# Expected improvement below an incumbent: notes in the margin

**The result under comment.** A recipe for a plasma etch is a vector $x$ of settings: chamber pressure, bias power, gas flows. Its response is the non-uniformity, defined as the standard deviation of etch depth over the wafer sites divided by the mean depth, and it is to be made small. Let $Y$ be the latent response at a new recipe, $f$ an incumbent value, and suppose $Y$ is normal with mean $m$ and standard deviation $s>0$. Then

$$\mathrm{EI}=\mathbb E\,\max(f-Y,0)=(f-m)\,\Phi(z)+s\,\varphi(z),\qquad z=\frac{f-m}{s}.$$

This quantity falls strictly with $m$ and rises strictly with $s$.

**Notation.** The standard normal density and distribution function are

$$\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(u)\,du .$$

Each quoted phrase below is a line of the argument, and the note under it supplies the missing steps.

## Notes on the premises

**1. "$Y$ is normal with mean $m$ and standard deviation $s$."**

The distribution is conditional on the runs already made. The recipe $x$ is not random, and the true response at $x$ is one number; the distribution expresses what the fitted model leaves undetermined about that number. A Gaussian process with known mean function, covariance function and noise variance, and with normal noise, supplies such a conditional distribution. The derivation uses its normality and the two numbers $m$ and $s$.

"Latent" means free of repeat noise. A reading taken at $x$ would be $Y+\varepsilon$, where $\varepsilon$ is the run and measurement error. The standard deviation $s$ belongs to $Y$, not to $Y+\varepsilon$. Note 11 derives what changes if the two are confused.

**2. "an incumbent value $f$"**

Here $f$ is a constant once the data are given. One admissible choice is the smallest conditional mean among the recipes already run, since that mean is computed from the data. Because $f$ is constant, $Y$ is the only random quantity in the improvement. Note 12 treats an incumbent whose own latent response is still uncertain.

**3. "the improvement"**

The improvement is $\max(f-Y,0)$. If the new recipe turns out worse than the incumbent, the incumbent is kept and the gain is zero, not negative. The maximum is taken before the expectation. Taking it afterwards would give $\max(f-m,0)$, which does not contain $s$.

## Notes on the derivation

**4. "Write the expectation as an integral."**

The density of $Y$ at $y$ is $\varphi\big((y-m)/s\big)/s$. The integrand $\max(f-y,0)$ vanishes for $y\ge f$, so

$$\mathrm{EI}=\int_{-\infty}^{f}(f-y)\,\frac1s\,\varphi\!\left(\frac{y-m}{s}\right)dy .$$

The integral is finite because $0\le\max(f-Y,0)\le|f|+|Y|$ and a normal variable has a finite mean absolute value.

**5. "Standardise."**

Put $y=m+su$, so that $dy=s\,du$. The factor $s$ cancels the $1/s$ of the density. Since $s>0$, the order of the limits is preserved: $y\to-\infty$ corresponds to $u\to-\infty$, and $y=f$ corresponds to $u=(f-m)/s=z$. The first factor becomes

$$f-y=f-m-su=s(z-u).$$

Hence

$$\mathrm{EI}=s\int_{-\infty}^{z}(z-u)\,\varphi(u)\,du .$$

The integral is a pure number, so $\mathrm{EI}$ carries the unit of the response. For a non-uniformity quoted in percent, it is a number of percentage points.

**6. "One integral is $\Phi$ by definition, the other is elementary."**

Both parts converge, so the integral may be split:

$$\int_{-\infty}^{z}(z-u)\varphi(u)\,du=z\int_{-\infty}^{z}\varphi(u)\,du-\int_{-\infty}^{z}u\,\varphi(u)\,du .$$

The first part is $z\,\Phi(z)$ by the definition of $\Phi$. For the second, differentiate the density:

$$\varphi'(u)=-u\,\varphi(u).$$

So $-\varphi$ is an antiderivative of $u\,\varphi(u)$. It vanishes at $-\infty$, and therefore

$$\int_{-\infty}^{z}u\,\varphi(u)\,du=-\varphi(z).$$

The minus sign in front of this integral turns it into $+\varphi(z)$. With the abbreviation

$$g(z)=z\,\Phi(z)+\varphi(z),$$

the result is $\mathrm{EI}=s\,g(z)$. Since $sz=f-m$, this is

$$\mathrm{EI}=(f-m)\,\Phi(z)+s\,\varphi(z),$$

which is the stated closed form.

**7. "The expression is positive, although its first term can be negative."**

When $m>f$, the term $(f-m)\Phi(z)$ is negative. The sum is nevertheless positive, because in note 5 the integrand $(z-u)\varphi(u)$ is positive for every $u<z$. A recipe predicted to be worse than the incumbent thus has a positive expected improvement.

A second route gives the same fact and a useful derivative. For every value of $Y$,

$$\max(f-Y,0)=\int_{-\infty}^{f}\mathbf 1\{Y\le y\}\,dy,$$

because the indicator equals one exactly on the stretch from $Y$ to $f$ when $Y<f$, and on at most one point otherwise. The integrand is non-negative, so Tonelli's theorem permits exchanging expectation and integral:

$$\mathrm{EI}=\int_{-\infty}^{f}P(Y\le y)\,dy=s\int_{-\infty}^{z}\Phi(v)\,dv .$$

The last step uses $y=m+sv$. Comparison with $\mathrm{EI}=s\,g(z)$ gives $g(z)=\int_{-\infty}^{z}\Phi(v)\,dv$, and hence

$$g'(z)=\Phi(z).$$

Direct differentiation agrees: $g'=\Phi+z\varphi+\varphi'=\Phi+z\varphi-z\varphi=\Phi$.

## Notes on the monotonicity

**8. "It falls with $m$ and rises with $s$."**

Both variables also enter through $z$, so the coefficients $\Phi(z)$ and $\varphi(z)$ cannot be treated as constants without proof. Use $\mathrm{EI}=s\,g(z)$ together with

$$\frac{\partial z}{\partial m}=-\frac1s,\qquad \frac{\partial z}{\partial s}=-\frac{f-m}{s^2}=-\frac zs .$$

Then

$$\frac{\partial\,\mathrm{EI}}{\partial m}=s\,\Phi(z)\left(-\frac1s\right)=-\Phi(z)<0,$$

$$\frac{\partial\,\mathrm{EI}}{\partial s}=g(z)+s\,\Phi(z)\left(-\frac zs\right)=g(z)-z\,\Phi(z)=\varphi(z)>0 .$$

Both inequalities are strict for every finite $z$. The rise with $s$ therefore holds on either side of the incumbent, for $m<f$ as well as for $m>f$.

The limit $s\to0^+$ at fixed $m$ has three cases:

- If $m<f$, then $z\to+\infty$, $\Phi(z)\to1$ and $\varphi(z)\to0$, so $\mathrm{EI}\to f-m$.
- If $m>f$, then $z\to-\infty$, and both $\Phi(z)$ and $\varphi(z)$ tend to zero, so $\mathrm{EI}\to0$.
- If $m=f$, then $\mathrm{EI}=s\,\varphi(0)\to0$.

Together these give $\mathrm{EI}\to\max(f-m,0)$. As $\mathrm{EI}$ increases strictly with $s$, it follows that $\mathrm{EI}>\max(f-m,0)$ for every $s>0$. The excess is the value that note 3 loses when the maximum is taken after the expectation.

**9. "So the search balances a low mean against a large uncertainty."**

Suppose recipe A has $m_A\le m_B$ and $s_A\ge s_B$, with at least one inequality strict. Changing first the mean and then the standard deviation, note 8 gives $\mathrm{EI}_A>\mathrm{EI}_B$. No computation is needed for such a pair. A genuine trade-off requires that the recipe with the lower mean also has the smaller standard deviation.

The rate of exchange follows from the two derivatives. Along a curve of constant expected improvement,

$$-\Phi(z)\,dm+\varphi(z)\,ds=0,\qquad\text{so}\qquad \frac{dm}{ds}=\frac{\varphi(z)}{\Phi(z)}>0 .$$

This is the increase in predicted non-uniformity that one unit of additional standard deviation pays for, to first order.

When the settings $x$ vary continuously, $m$ and $s$ change together. If both are differentiable in $x$ and $s(x)>0$, the chain rule gives

$$\nabla_x\mathrm{EI}=-\Phi(z)\,\nabla m+\varphi(z)\,\nabla s .$$

No term in $\nabla z$ remains, since note 8 has already accounted for it. At an interior maximum the gradient vanishes, so $\Phi(z)\nabla m=\varphi(z)\nabla s$: the predicted mean and the standard deviation rise in the same direction there, or both gradients are zero.

**10. "It is not the probability of improvement."**

That probability is $P(Y<f)=\Phi(z)$. Since the improvement is zero outside the event $Y<f$,

$$\mathrm{EI}=\Phi(z)\;\mathbb E[\,f-Y\mid Y<f\,].$$

Dividing the closed form by $\Phi(z)$ gives the mean gain, given that there is one:

$$\mathbb E[\,f-Y\mid Y<f\,]=f-m+s\,\frac{\varphi(z)}{\Phi(z)} .$$

A recipe can therefore have the smaller probability of improvement and the larger expected improvement, if its conditional gain is sufficiently larger. The illustration contains such a pair.

## Notes on the use of the formula

**11. "latent response"**

Let a reading be $Y+\varepsilon$, where $\varepsilon$ is normal with mean zero and standard deviation $\tau>0$, independent of $Y$ given the data. The reading is then normal with mean $m$ and standard deviation

$$t=\sqrt{s^2+\tau^2}>s .$$

Putting $t$ in place of $s$ computes $\mathbb E\max(f-Y-\varepsilon,0)$, the expected amount by which one reading falls below $f$. By note 8 it exceeds the expected improvement of the latent response. The surplus is credit for favourable noise, which does not belong to the recipe.

The limit of a fully known recipe shows this separately. With $m=f$ and $s\to0$, the latent improvement tends to zero, while the reading-based quantity tends to $\tau\,\varphi(0)>0$.

**12. "incumbent", when its latent response is uncertain**

Let $F$ be the latent response of the incumbent recipe. Given the data, let $(F,Y)$ be jointly normal with means $\mu_F$ and $m$, variances $s_F^2$ and $s^2$, and covariance $c$. The difference $F-Y$ is normal with mean $\mu_F-m$ and variance

$$w^2=s_F^2+s^2-2c .$$

Assume $w>0$. The variable $Y-F$ is then normal with mean $m-\mu_F$ and standard deviation $w$, and the improvement $\max(F-Y,0)$ is the improvement of $Y-F$ below the constant zero. The closed form applies with these replacements:

$$\mathbb E\max(F-Y,0)=(\mu_F-m)\,\Phi(\zeta)+w\,\varphi(\zeta),\qquad \zeta=\frac{\mu_F-m}{w}.$$

Inserting the constant $f=\mu_F$ in the original formula uses $s$ instead of $w$. By strict monotonicity the two values agree if and only if $w=s$, that is, if $s_F^2=2c$.

**13. "below", when the response is to be made large**

For a response to be maximised, apply the result to $-Y$, which has mean $-m$ and the same $s$, with incumbent $-f$:

$$\mathbb E\max(Y-f,0)=(m-f)\,\Phi(-z)+s\,\varphi(z).$$

Here $\varphi(-z)=\varphi(z)$ was used. Subtracting this from the closed form and using $\Phi(z)+\Phi(-z)=1$ leaves $f-m$. This agrees with the identity $\max(f-Y,0)-\max(Y-f,0)=f-Y$ after taking expectations.

**14. "normal", for a response that cannot be negative**

A non-uniformity is at least zero, whereas a normal $Y$ takes negative values with probability $\Phi(-m/s)$. The closed form counts these values as improvements larger than $f$. Suppose each negative value is replaced by zero and $f>0$. Then, for every $Y$,

$$\max\big(f-\max(Y,0),0\big)=\max(f-Y,0)-\max(-Y,0).$$

For $Y\ge0$ the last term vanishes; for $Y<0$ both sides equal $f$. The expectation of the last term is the closed form with incumbent zero, so the amount to subtract is

$$\Delta=-m\,\Phi\!\left(-\frac ms\right)+s\,\varphi\!\left(\frac ms\right).$$

## Illustration: choosing the next etch recipe

Take a model plasma etch of an oxide film, with all its parameters assumed. The incumbent non-uniformity is a fixed value of 2.4 %. The fitted response surface offers two candidate recipes:

- Recipe A, near the incumbent settings, has an assumed mean of 2.3 % and an assumed standard deviation of 0.1 percentage points.
- Recipe B, at settings farther from the runs made, has an assumed mean of 2.6 % and an assumed standard deviation of 0.6 percentage points.

A has the lower mean and the smaller standard deviation, so the ordering rule of note 9 does not decide between them. The closed form gives:

| Quantity | Recipe A | Recipe B |
|---|---|---|
| $z$ | 1 | −0.333 |
| Probability of improvement $\Phi(z)$ | 0.841 | 0.369 |
| Density $\varphi(z)$ | 0.242 | 0.377 |
| $(f-m)\Phi(z)$, percentage points | 0.0841 | −0.0739 |
| $s\,\varphi(z)$, percentage points | 0.0242 | 0.226 |
| Expected improvement, percentage points | 0.108 | 0.153 |
| Mean gain given improvement, percentage points | 0.129 | 0.413 |

Recipe B is run next. Its predicted mean is worse than the incumbent and its probability of improvement is the smaller one, but its conditional gain is large enough to outweigh both.

The choice depends on the standard deviation of B. With the mean of B held fixed, the two expected improvements are equal when that standard deviation is 0.481 percentage points. Since expected improvement rises strictly with $s$, recipe A would be chosen below this value and recipe B above it.

The curve for recipe B stays close to zero while its standard deviation is small, then climbs and crosses the level of recipe A at the marked value. It shows the expected improvement of B against that standard deviation, with the incumbent fixed at 2.4 % and the mean of B at 2.6 %. The horizontal line is the expected improvement of A, whose mean and standard deviation stay at 2.3 % and 0.1 percentage points.

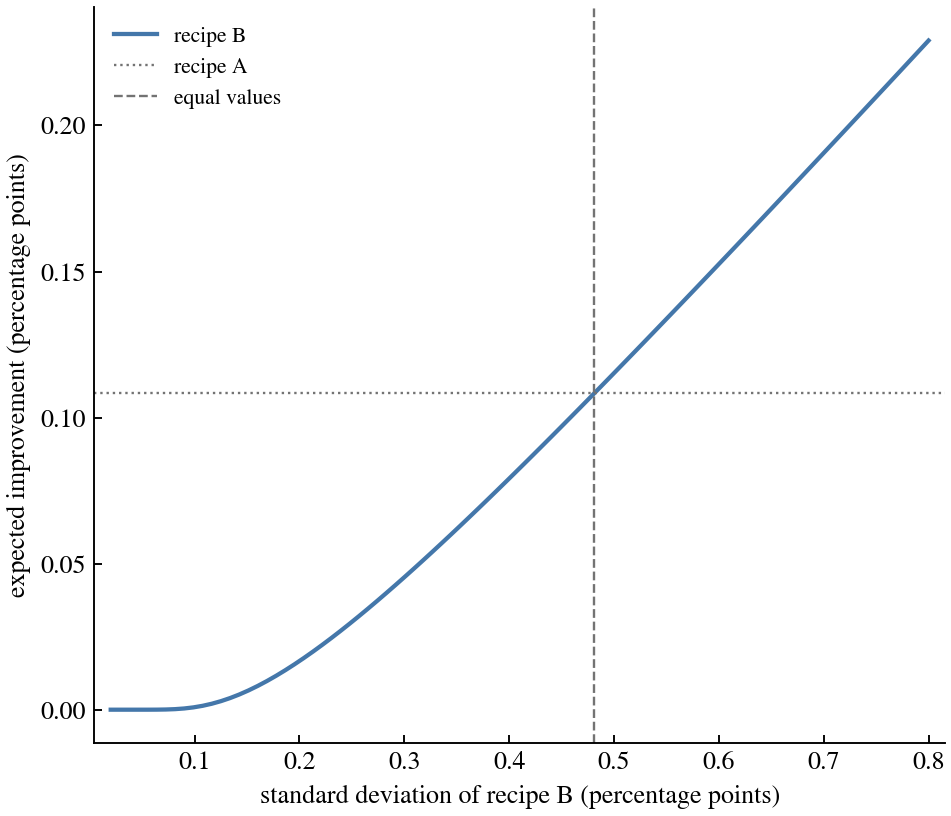

The correction of note 14 for negative non-uniformity lowers the value for B by 9.3 × 10⁻⁷ percentage points, and the choice stands.

Now let the readings have an assumed repeat noise of $\tau=$ 0.4 percentage points. If $\sqrt{s^2+\tau^2}$ is wrongly put in place of $s$, the computed values become 0.219 percentage points for A and 0.199 for B. The ranking is reversed: the noise has been credited to the recipes, and it raises the value of A by more than that of B. With the latent standard deviations, as the premises require, the next run goes to recipe B.